# Landauer bound for an imperfect bit reset

I want the least average work that resets a stored bit to 0 when the reset is allowed to leave it in 1 with probability $\varepsilon$. I will write the average work as a sum of three non-negative terms, one of which is fixed by $\varepsilon$ and the temperature. That term is the bound. I then construct a protocol that makes the other two terms as small as I like, and finally evaluate all three for a model nanomagnet.

## Premises and conventions

I write $k$ for Boltzmann's constant, $T$ for the bath temperature and $\beta=1/kT$. Logarithms are natural, and $0\ln 0$ stands for its limit, zero. Work is positive when it is done on the memory, and heat is positive when it passes from the memory to the bath. The symbols $W$ and $Q$ denote averages over many runs, including the average over the stored value.

**P1. States.** The memory is classical and has finitely many microstates $x$, divided into two sets $X_0$ and $X_1$. The logical value is the index of the set that contains the current microstate. The probability of $x$ at time $t$ is $p_x(t)$.

**P2. Control.** External controls set the energies $E_x(t)$ during $0\le t\le\tau$. Their schedule, the protocol, is fixed in advance and depends neither on the stored value nor on the result of any measurement. It is piecewise smooth and may contain jumps.

**P3. Bath.** The memory exchanges heat with a single bath. Its transitions form a Markov process with bounded rates $w_{xy}(t)$ from $y$ to $x$, so that

$$\dot p_x=\sum_{y\ne x}\left(w_{xy}p_y-w_{yx}p_x\right). \tag{1}$$

The rates obey detailed balance with respect to the instantaneous energies:

$$w_{xy}\,e^{-\beta E_y}=w_{yx}\,e^{-\beta E_x}. \tag{2}$$

**P4. Cycle.** The energies start from rest values $E_x^0$ and return to them: $E_x(0)=E_x(\tau)=E_x^0$. A jump at the very start or end counts as part of the protocol.

**P5. Symmetry.** There is a one-to-one map of $X_0$ onto $X_1$ that preserves the rest energy.

**P6. Initial state.** Each logical value has probability $1/2$. Given the value, the microstate has the Boltzmann distribution of the rest energies within the corresponding set.

The target of the reset is 0, and I define the residual error as

$$\varepsilon=\sum_{x\in X_1}p_x(\tau). \tag{3}$$

Since (1) is linear, $\varepsilon$ is the mean of two conditional probabilities: that of ending in $X_1$ after starting from 0, and that of ending in $X_1$ after starting from 1. I do not require these two to be equal.

For any setting of the controls I define the partition function, the equilibrium distribution and the equilibrium free energy by

$$Z=\sum_x e^{-\beta E_x},\qquad \pi_x=\frac{e^{-\beta E_x}}{Z},\qquad F=-kT\ln Z. \tag{4}$$

A superscript 0 marks their rest values. By P5 each logical set contributes $Z^0/2$ to $Z^0$. The Boltzmann distribution within $X_i$ is therefore

$$\rho_{i,x}=\frac{e^{-\beta E_x^0}}{Z^0/2}=2\pi_x^0,\qquad x\in X_i. \tag{5}$$

P6 then gives $p_x(0)=\rho_{i,x}/2=\pi_x^0$. An equiprobable symmetric bit thus starts in the equilibrium distribution of the whole memory, however slow the transitions between the two sets may be.

I will take logarithms of the probabilities, so I check that they stay positive. If $w_{\max}$ bounds the total rate of leaving any microstate, (1) gives $\dot p_x\ge -w_{\max}p_x$, and hence $p_x(t)\ge p_x(0)\,e^{-w_{\max}t}>0$. It follows that $0<\varepsilon<1$ for every protocol of finite duration. A perfect reset will mean the limit $\varepsilon\to0$.

## Step 1. Work and heat

In a single run the energy of the memory changes in two ways. While the microstate stays the same, the controls move its energy, and I define that change as work. When the microstate makes a transition at fixed controls, the energy difference is exchanged with the bath, and I count it as heat.

The mean energy is $U=\sum_x p_xE_x$. Its derivative, $\dot U=\sum_x p_x\dot E_x+\sum_x\dot p_xE_x$, separates into the averages of these two contributions. With my sign conventions,

$$W=\int_0^\tau\sum_x p_x\dot E_x\,dt,\qquad Q=-\int_0^\tau\sum_x\dot p_xE_x\,dt, \tag{6}$$

and the first law reads

$$\Delta U=W-Q, \tag{7}$$

where $\Delta$ means the final value minus the initial value.

A jump of the controls leaves the probabilities unchanged, because bounded rates move no probability in zero time. A jump of the energies by $\delta E_x$ therefore adds $\sum_x p_x\,\delta E_x$ to $W$ and nothing to $Q$, and (7) continues to hold.

## Step 2. The entropy produced is non-negative

I assign to the memory the Gibbs–Shannon entropy $S=-k\sum_x p_x\ln p_x$. The bath gains the entropy $Q/T$, so I define the entropy produced in the whole process as

$$S_{\mathrm p}=\Delta S+\frac{Q}{T}. \tag{8}$$

Its sign follows from P3. Normalisation gives $\sum_x\dot p_x=0$, so that $\dot S=-k\sum_x\dot p_x\ln p_x$. Adding the heat flow from (6), divided by $T$, I get

$$\dot S_{\mathrm p}=-k\sum_x\dot p_x\left(\ln p_x+\beta E_x\right)=-k\sum_x\dot p_x\ln\frac{p_x}{\pi_x}. \tag{9}$$

The second form uses $\beta E_x=-\ln\pi_x-\ln Z$. The term in $\ln Z$ is the same for all $x$ and drops out, again because $\sum_x\dot p_x=0$.

Next I insert (1) and collect the terms by pairs of microstates. The net current from $y$ to $x$ is $J_{xy}=w_{xy}p_y-w_{yx}p_x$. It enters $\dot p_x$ with a plus sign and $\dot p_y$ with a minus sign, so the pair contributes to (9) the amount

$$-kJ_{xy}\left(\ln\frac{p_x}{\pi_x}-\ln\frac{p_y}{\pi_y}\right)=kJ_{xy}\ln\frac{\pi_x\,p_y}{\pi_y\,p_x}.$$

By (2) the two rates of a pair either both vanish, in which case the pair contributes nothing, or satisfy $\pi_x/\pi_y=w_{xy}/w_{yx}$. Summing once over each pair with non-zero rates gives

$$\dot S_{\mathrm p}=k\sum_{\text{pairs}}\left(w_{xy}p_y-w_{yx}p_x\right)\ln\frac{w_{xy}p_y}{w_{yx}p_x}\ \ge\ 0. \tag{10}$$

Each term has the form $(a-a')\ln(a/a')$ with positive $a$ and $a'$. The logarithm is increasing, so the two factors have the same sign and their product cannot be negative. A jump of the controls changes neither $S$ nor $Q$ and adds nothing to $S_{\mathrm p}$. Integrating over the protocol, I conclude that $S_{\mathrm p}\ge0$ at any speed of driving.

## Step 3. Work in terms of relative entropy

Equation (8) gives $Q=TS_{\mathrm p}-T\Delta S$. Putting this into (7), I find

$$W=\Delta\mathcal F+TS_{\mathrm p},\qquad \mathcal F=U-TS. \tag{11}$$

The quantity $\mathcal F$ is a free energy defined for any distribution, in equilibrium or not. To relate it to $F$, I substitute $E_x=F-kT\ln\pi_x$, which follows from (4):

$$\mathcal F=\sum_x p_x\left(F-kT\ln\pi_x+kT\ln p_x\right)=F+kT\,D(p\|\pi). \tag{12}$$

Here I have introduced the relative entropy

$$D(p\|\pi)=\sum_x p_x\ln\frac{p_x}{\pi_x}.$$

I need its sign. For $z>0$ one has $\ln z\le z-1$, with equality precisely at $z=1$. Applying this with $z=\pi_x/p_x$ gives

$$-D(p\|\pi)=\sum_x p_x\ln\frac{\pi_x}{p_x}\le\sum_x\left(\pi_x-p_x\right)=0. \tag{13}$$

Thus $D\ge0$, and $D$ vanishes precisely when the two distributions coincide. The argument used nothing about them except positivity and normalisation, so I may also apply it within one logical set.

Now I evaluate (12) at the two ends of the protocol. By P4 the equilibrium free energy is $F^0$ at both ends and cancels from $\Delta\mathcal F$. By P5 and P6 the initial distribution is $\pi^0$, so the initial relative entropy is zero. Equation (11) becomes

$$W=kT\,D\big(p(\tau)\,\|\,\pi^0\big)+TS_{\mathrm p}. \tag{14}$$

## Step 4. Separating the logical value from the microstate

The first term of (14) involves the whole final distribution, whereas the specification of the reset fixes the single number $\varepsilon$. To isolate that number I write the final logical probabilities as $P_0=1-\varepsilon$ and $P_1=\varepsilon$, and factor the final distribution as

$$p_x(\tau)=P_i\,r_{i,x},\qquad x\in X_i.$$

Each conditional distribution $r_i$ is normalised within its own set. By (5) the rest distribution factors in the same way, $\pi_x^0=\rho_{i,x}/2$. The logarithm of the ratio then splits into two parts:

$$D\big(p(\tau)\,\|\,\pi^0\big)=\sum_{i=0}^{1}\sum_{x\in X_i}P_i\,r_{i,x}\left[\ln(2P_i)+\ln\frac{r_{i,x}}{\rho_{i,x}}\right].$$

In the first part the sum over $x$ gives 1, by the normalisation of $r_i$. In the second part it gives the relative entropy of $r_i$ with respect to $\rho_i$. Hence

$$D\big(p(\tau)\,\|\,\pi^0\big)=g(\varepsilon)+D_{\mathrm w}, \tag{15}$$

where the logical part is

$$g(\varepsilon)=\sum_i P_i\ln(2P_i)=\ln2+\varepsilon\ln\varepsilon+(1-\varepsilon)\ln(1-\varepsilon) \tag{16}$$

and the part within the sets is

$$D_{\mathrm w}=(1-\varepsilon)\,D(r_0\|\rho_0)+\varepsilon\,D(r_1\|\rho_1). \tag{17}$$

By (13), $D_{\mathrm w}\ge0$. It vanishes precisely when the memory ends in the Boltzmann distribution within each of the two sets.

## Step 5. The bound

Combining (14) and (15) gives the balance I was after:

$$W=kT\,g(\varepsilon)+kT\,D_{\mathrm w}+TS_{\mathrm p}. \tag{18}$$

The last two terms are non-negative by (13) and (10). Dropping them leaves

$$\boxed{\,W\ \ge\ kT\left[\ln2+\varepsilon\ln\varepsilon+(1-\varepsilon)\ln(1-\varepsilon)\right]\,} \tag{19}$$

This holds under P1 to P6: for a classical symmetric memory, initially equiprobable and equilibrated within each logical set, driven through a cycle without feedback while coupled to one bath with detailed balance. I assumed nothing about the duration of the protocol or the height of a barrier between the sets.

Each term of (18) has a meaning that can be read from its definition. The Shannon entropy of the logical value is $\ln2$ at the start and $-\varepsilon\ln\varepsilon-(1-\varepsilon)\ln(1-\varepsilon)$ at the end, so $g$ is the decrease of that entropy. The term $kTD_{\mathrm w}$ is the free energy left in the memory because the distributions within the sets are distorted. The term $TS_{\mathrm p}$ is the work in excess of the change of $\mathcal F$.

A statement about heat needs one more premise. Suppose that the memory ends with $r_i=\rho_i$ in both sets. By P5 the two sets have the same mean rest energy, so shifting probability between them does not change $U$. Then $\Delta U=0$, and (7) gives $Q=W\ge kT\,g(\varepsilon)$.

## Step 6. Dependence on the error

As $\varepsilon\to0$, both $\varepsilon\ln\varepsilon$ and $(1-\varepsilon)\ln(1-\varepsilon)$ tend to zero, and the bound becomes $kT\ln2$. At $\varepsilon=1/2$ each of these terms equals $-\tfrac12\ln2$, and the bound is zero. The protocol that does nothing attains this zero, since it leaves the memory in $\pi^0$ and involves no work.

Differentiating (16) gives

$$g'(\varepsilon)=\ln\frac{\varepsilon}{1-\varepsilon},\qquad g''(\varepsilon)=\frac{1}{\varepsilon(1-\varepsilon)}\ge4, \tag{20}$$

where the inequality follows from $\varepsilon(1-\varepsilon)\le1/4$. Both $g$ and $g'$ vanish at $\varepsilon=1/2$. Taylor's theorem with remainder therefore gives $g(\varepsilon)\ge2\left(\tfrac12-\varepsilon\right)^2$, so any bias of the final value costs positive average work. Also $g(\varepsilon)=g(1-\varepsilon)$, so an error above $1/2$ has the same bound as the corresponding reset towards 1.

On $0<\varepsilon<1/2$ the derivative $g'$ is negative. If a specification demands an error of at most $\varepsilon_{\max}\le1/2$, every protocol that meets it therefore needs $W\ge kT\,g(\varepsilon_{\max})$.

For small errors I expand $(1-\varepsilon)\ln(1-\varepsilon)=-\varepsilon+\varepsilon^2/2+O(\varepsilon^3)$ and obtain

$$g(\varepsilon)=\ln2-\varepsilon\left(1-\ln\varepsilon\right)+\frac{\varepsilon^2}{2}+O(\varepsilon^3).$$

The bound thus stays finite as the error goes to zero, although its slope diverges logarithmically.

Strict convexity has a further consequence. One way to reach the error $\varepsilon$ is to skip the reset in a randomly chosen fraction $2\varepsilon$ of the runs and to reset perfectly in the others. By (19) this costs at least $(1-2\varepsilon)\,kT\ln2$ on average. That expression is the chord of $kT\,g$ between $0$ and $1/2$, and a strictly convex function lies below its chord:

$$g(\varepsilon)<(1-2\varepsilon)\ln2,\qquad 0<\varepsilon<\tfrac12. \tag{21}$$

Skipping resets therefore cannot reach the bound (19).

## Step 7. A protocol that approaches the bound

To show that (19) cannot be raised, I add two premises for this step. The controls can shift all energies in $X_1$ by a common amount $s$ while leaving those in $X_0$ at rest. At each fixed $s$ the rates are constant and connect all microstates. By the convergence theorem for finite irreducible Markov processes, the distribution then relaxes to the stationary one, which by (2) is $\pi$.

A common shift multiplies all Boltzmann weights in $X_1$ by $e^{-\beta s}$. The equilibrium distributions within the sets remain $\rho_0$ and $\rho_1$, and the equilibrium probability of $X_1$ is

$$q(s)=\frac{e^{-\beta s}}{1+e^{-\beta s}}=\frac{1}{1+e^{\beta s}}.$$

For a given $0<\varepsilon<1/2$ I choose the shift $s_*$ at which $q(s_*)=\varepsilon$:

$$s_*=kT\ln\frac{1-\varepsilon}{\varepsilon}. \tag{22}$$

The protocol raises $s$ from 0 to $s_*$ in $N$ equal jumps and waits after each jump. I take the limit of long waits, in which equilibrium is reached each time. A last jump returns $s$ to zero and closes the cycle. That jump leaves the distribution unchanged, so the final error is $\varepsilon$ and $D_{\mathrm w}=0$.

No work is done during the waits. By the rule for jumps in Step 1, the upward jump that starts from $s=js_*/N$ costs $s_*/N$ times the probability $q(js_*/N)$, and the last jump contributes $-\varepsilon s_*$. The average work is

$$W_N=\frac{s_*}{N}\sum_{j=0}^{N-1}q\!\left(\frac{js_*}{N}\right)-\varepsilon s_*. \tag{23}$$

The first term is a left Riemann sum for the integral

$$\int_0^{s_*}q(s)\,ds=kT\ln\frac{2}{1+e^{-\beta s_*}}=kT\ln\left[2(1-\varepsilon)\right],$$

where I used $1+e^{-\beta s_*}=1/(1-\varepsilon)$ from (22). Subtracting $\varepsilon s_*$ from the integral gives

$$kT\left[\ln2+\ln(1-\varepsilon)-\varepsilon\ln(1-\varepsilon)+\varepsilon\ln\varepsilon\right]=kT\,g(\varepsilon).$$

Because $q$ decreases, the integral lies between the left and right Riemann sums. These two sums differ by $s_*/N$ times $q(0)-q(s_*)=\tfrac12-\varepsilon$. Therefore

$$0\ \le\ W_N-kT\,g(\varepsilon)\ \le\ \frac{s_*}{N}\left(\frac12-\varepsilon\right). \tag{24}$$

With enough jumps and long enough waits, the error and the work come as close as I like to $\varepsilon$ and $kT\,g(\varepsilon)$. The bound is thus the infimum of the average work over this class of protocols. To approach the perfect reset I let $\varepsilon\to0$ and let $N$ grow fast enough that $s_*/N\to0$. The shift $s_*$ diverges in this limit, while the work tends to $kT\ln2$.

The case $N=1$ shows why (19) is a statement about the average. After complete relaxation the final logical value is independent of the initial one. A run from 1 to 0 has probability $(1-\varepsilon)/2$ and takes the work $+s_*$. A run from 0 to 1 has probability $\varepsilon/2$ and takes the work $-s_*$. In the remaining runs the two jumps cancel. The mean is $s_*\left(\tfrac12-\varepsilon\right)$, in agreement with (23), yet a fraction $\varepsilon/2$ of the runs has negative work.

## Step 8. A nanomagnet as the bit

I model the storage element of a magnetic memory cell as a single domain of volume $V$, with a moment of fixed magnitude $m=M_{\mathrm s}V$, where $M_{\mathrm s}$ is the saturation magnetisation. It has an effective uniaxial anisotropy constant $K>0$, and the control is an applied flux density $B$ along the easy axis. With $u$ the cosine of the angle between the moment and that axis, the energy is

$$E(u)=KV(1-u^2)-mBu,\qquad \beta E=\sigma(1-u^2)-bu, \tag{25}$$

where $\sigma=KV/kT$ and $b=mB/kT$. I count the field term as part of the memory's energy, so a change $dB$ does the work $-mu\,dB$.

The hemisphere $u>0$ is $X_0$, the hemisphere $u<0$ is $X_1$, and the rest setting is $B=0$. The map $u\to-u$ provides the symmetry P5. Equal intervals of $u$ cover equal solid angles, so sums over microstates become integrals over $-1\le u\le1$ with uniform weight.

In place of the finite set of P1 and the rates of P3, I assume a smooth, positive, axially symmetric density $p(u,t)$ that obeys the rotational diffusion equation

$$\partial_tp=-\partial_uJ,\qquad J=-\Gamma\,(1-u^2)\,p\;\partial_u\ln\frac{p}{\pi}, \tag{26}$$

with a constant rate $\Gamma>0$. The current $J$ vanishes at $u=\pm1$, so probability is conserved. I have to prove the sign of the entropy production again for this dynamics. Inserting (26) into the integral form of (9) and integrating by parts gives

$$\dot S_{\mathrm p}=k\int_{-1}^{1}(\partial_uJ)\ln\frac{p}{\pi}\,du=k\Gamma\int_{-1}^{1}(1-u^2)\,p\left(\partial_u\ln\frac{p}{\pi}\right)^2du\ \ge\ 0.$$

This replaces (10). Steps 1, 3 and 4 carry over with integrals in place of sums, so (18) and (19) hold for the magnet.

To describe a reset I need the partition functions of the two hemispheres,

$$Z_+(b)=\int_0^1e^{-\sigma(1-u^2)+bu}\,du,\qquad Z_-(b)=\int_{-1}^0e^{-\sigma(1-u^2)+bu}\,du,$$

and their sum $Z(b)$. The field that gives the equilibrium error $\varepsilon$ has the reduced value $b_*$ determined by

$$\frac{Z_+(b_*)}{Z_-(b_*)}=\frac{1-\varepsilon}{\varepsilon}. \tag{27}$$

The ratio equals 1 at $b=0$. As $b$ grows, $Z_+$ increases without limit and $Z_-$ decreases, so (27) has one positive root for each $0<\varepsilon<1/2$. I write $\bar u_*$ for the equilibrium mean of $u$ at $b_*$.

I compare two protocols. Both bring the magnet to equilibrium at $b_*$ and then switch the field off in one jump, which takes the work $kT\,b_*\bar u_*$ and leaves the error at $\varepsilon$.

**Slow ramp.** I raise the field in the quasi-static limit, in which $p$ stays equal to the instantaneous $\pi$. Differentiating $F=-kT\ln Z$ gives $\dot F=\int\pi\dot E\,du$, so the work of the ramp is the change of $F$. By (11) no entropy is produced. Adding the final jump gives

$$W_{\mathrm{ramp}}=kT\left[b_*\bar u_*-\ln\frac{Z(b_*)}{Z(0)}\right]. \tag{28}$$

**Square pulse.** I switch the field on in one jump and hold it, taking the limit in which the density has relaxed to equilibrium. Switching on takes no average work, because the mean of $u$ vanishes at rest, and holding takes none either. The final jump is the whole cost:

$$W_{\mathrm{pulse}}=kT\,b_*\bar u_*. \tag{29}$$

The two protocols end in the same distribution and so share the first two terms of (18). Their difference is the dissipation of the pulse, $TS_{\mathrm p}=kT\ln[Z(b_*)/Z(0)]$.

For the shared term $D_{\mathrm w}$ I insert into (17) the final conditional densities $r_i=e^{-\sigma(1-u^2)+b_*u}/Z_\pm(b_*)$, for which

$$\ln\frac{r_i(u)}{\rho_i(u)}=b_*u+\ln\frac{Z(0)}{2Z_\pm(b_*)}. \tag{30}$$

The upper sign belongs to $i=0$ and the lower to $i=1$. This logarithm varies with $u$, so $r_i\ne\rho_i$ and $D_{\mathrm w}>0$: the field distorts the distribution within each hemisphere as well as shifting probability between them.

## Numerical illustration

I take the nanomagnetic bit at $T$ = 300 K with a residual error $\varepsilon$ = 0.05. The thermal energy is $kT$ = 25.85 meV. The three terms of (16) are $\ln2$ = 0.6931, $\varepsilon\ln\varepsilon$ = −0.1498 and $(1-\varepsilon)\ln(1-\varepsilon)$ = -0.0487, which add to $g$ = 0.4946. By (19) the average work of the reset is at least

$kT\,g(\varepsilon)$ = **2.05 × 10⁻²¹ J** = **12.8 meV**.

This is 71.4 percent of the bound for a perfect reset, $kT\ln2$ = 2.87 × 10⁻²¹ J = 17.9 meV. Reaching the same error by skipping resets would cost at least 16.1 meV, in line with (21). None of these values depends on the magnetic parameters.

The bound sags below the straight line for skipped resets at every error between $0$ and $1/2$, by 3.3 meV at the marked $\varepsilon$ = 0.05. The figure shows both against $\varepsilon$ at $T$ = 300 K, together with the work (23) of the protocol with $N$ = 20 jumps. That work stays above the bound and departs from it most at small errors, where the shift $s_*$, and with it each jump, becomes large.

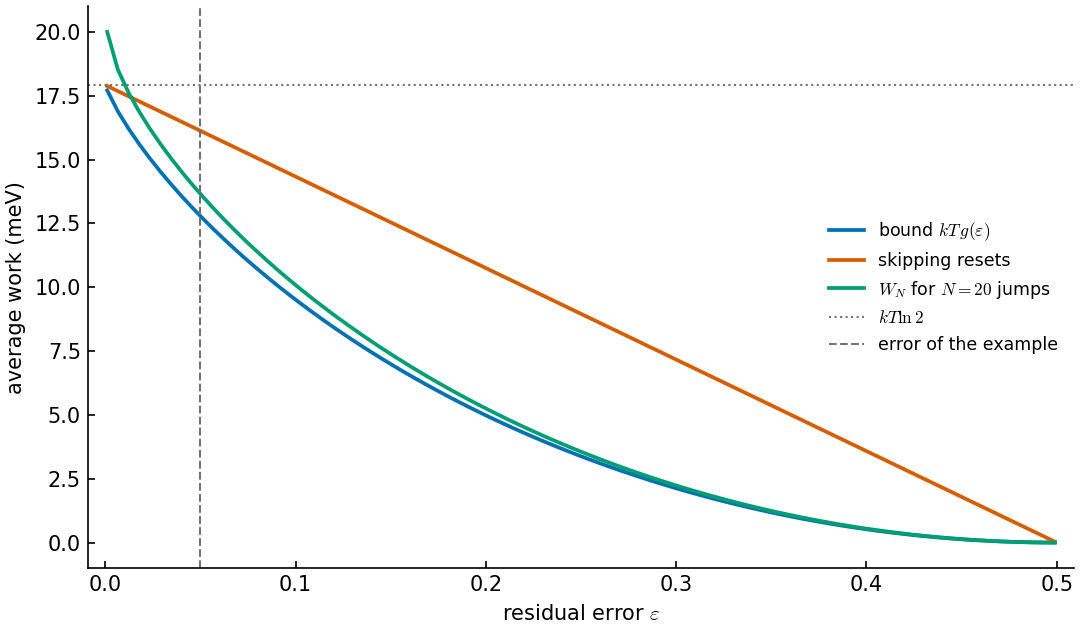

For the two field protocols I assume a model magnet with $V$ = 800 nm³, $K$ = 1.0 × 10⁵ J/m³ and $M_{\mathrm s}$ = 1.0 × 10⁶ A/m; the results that follow belong to this model. No value of $\Gamma$ is needed, since both protocols are limits of long duration. The reduced barrier is $\sigma$ = 19.3. Solving (27) gives $b_*$ = 1.514, which corresponds to $B$ = 7.84 mT. At that field $\bar u_*$ = 0.8765 and $\ln[Z(b_*)/Z(0)]$ = 0.8313.

The table lists the three terms of (18), with $D_{\mathrm w}$ integrated from (17) and (30). Its last row is the work evaluated from (28) and (29), which equals their sum to within rounding.

| Energy | Slow ramp (meV) | Square pulse (meV) |
|---|---|---|
| Bound, $kT\,g(\varepsilon)$ | 12.787 | 12.787 |
| Distortion within the hemispheres, $kTD_{\mathrm w}$ | 0.023 | 0.023 |
| Dissipation, $TS_{\mathrm p}$ | 0 | 21.491 |
| Average work, $W$ | 12.810 | 34.300 |

The square pulse takes 2.68 times the minimum work. The slow ramp reaches the same error with an average work that lies below $kT\ln2$ and exceeds the bound (19) by 0.18 percent.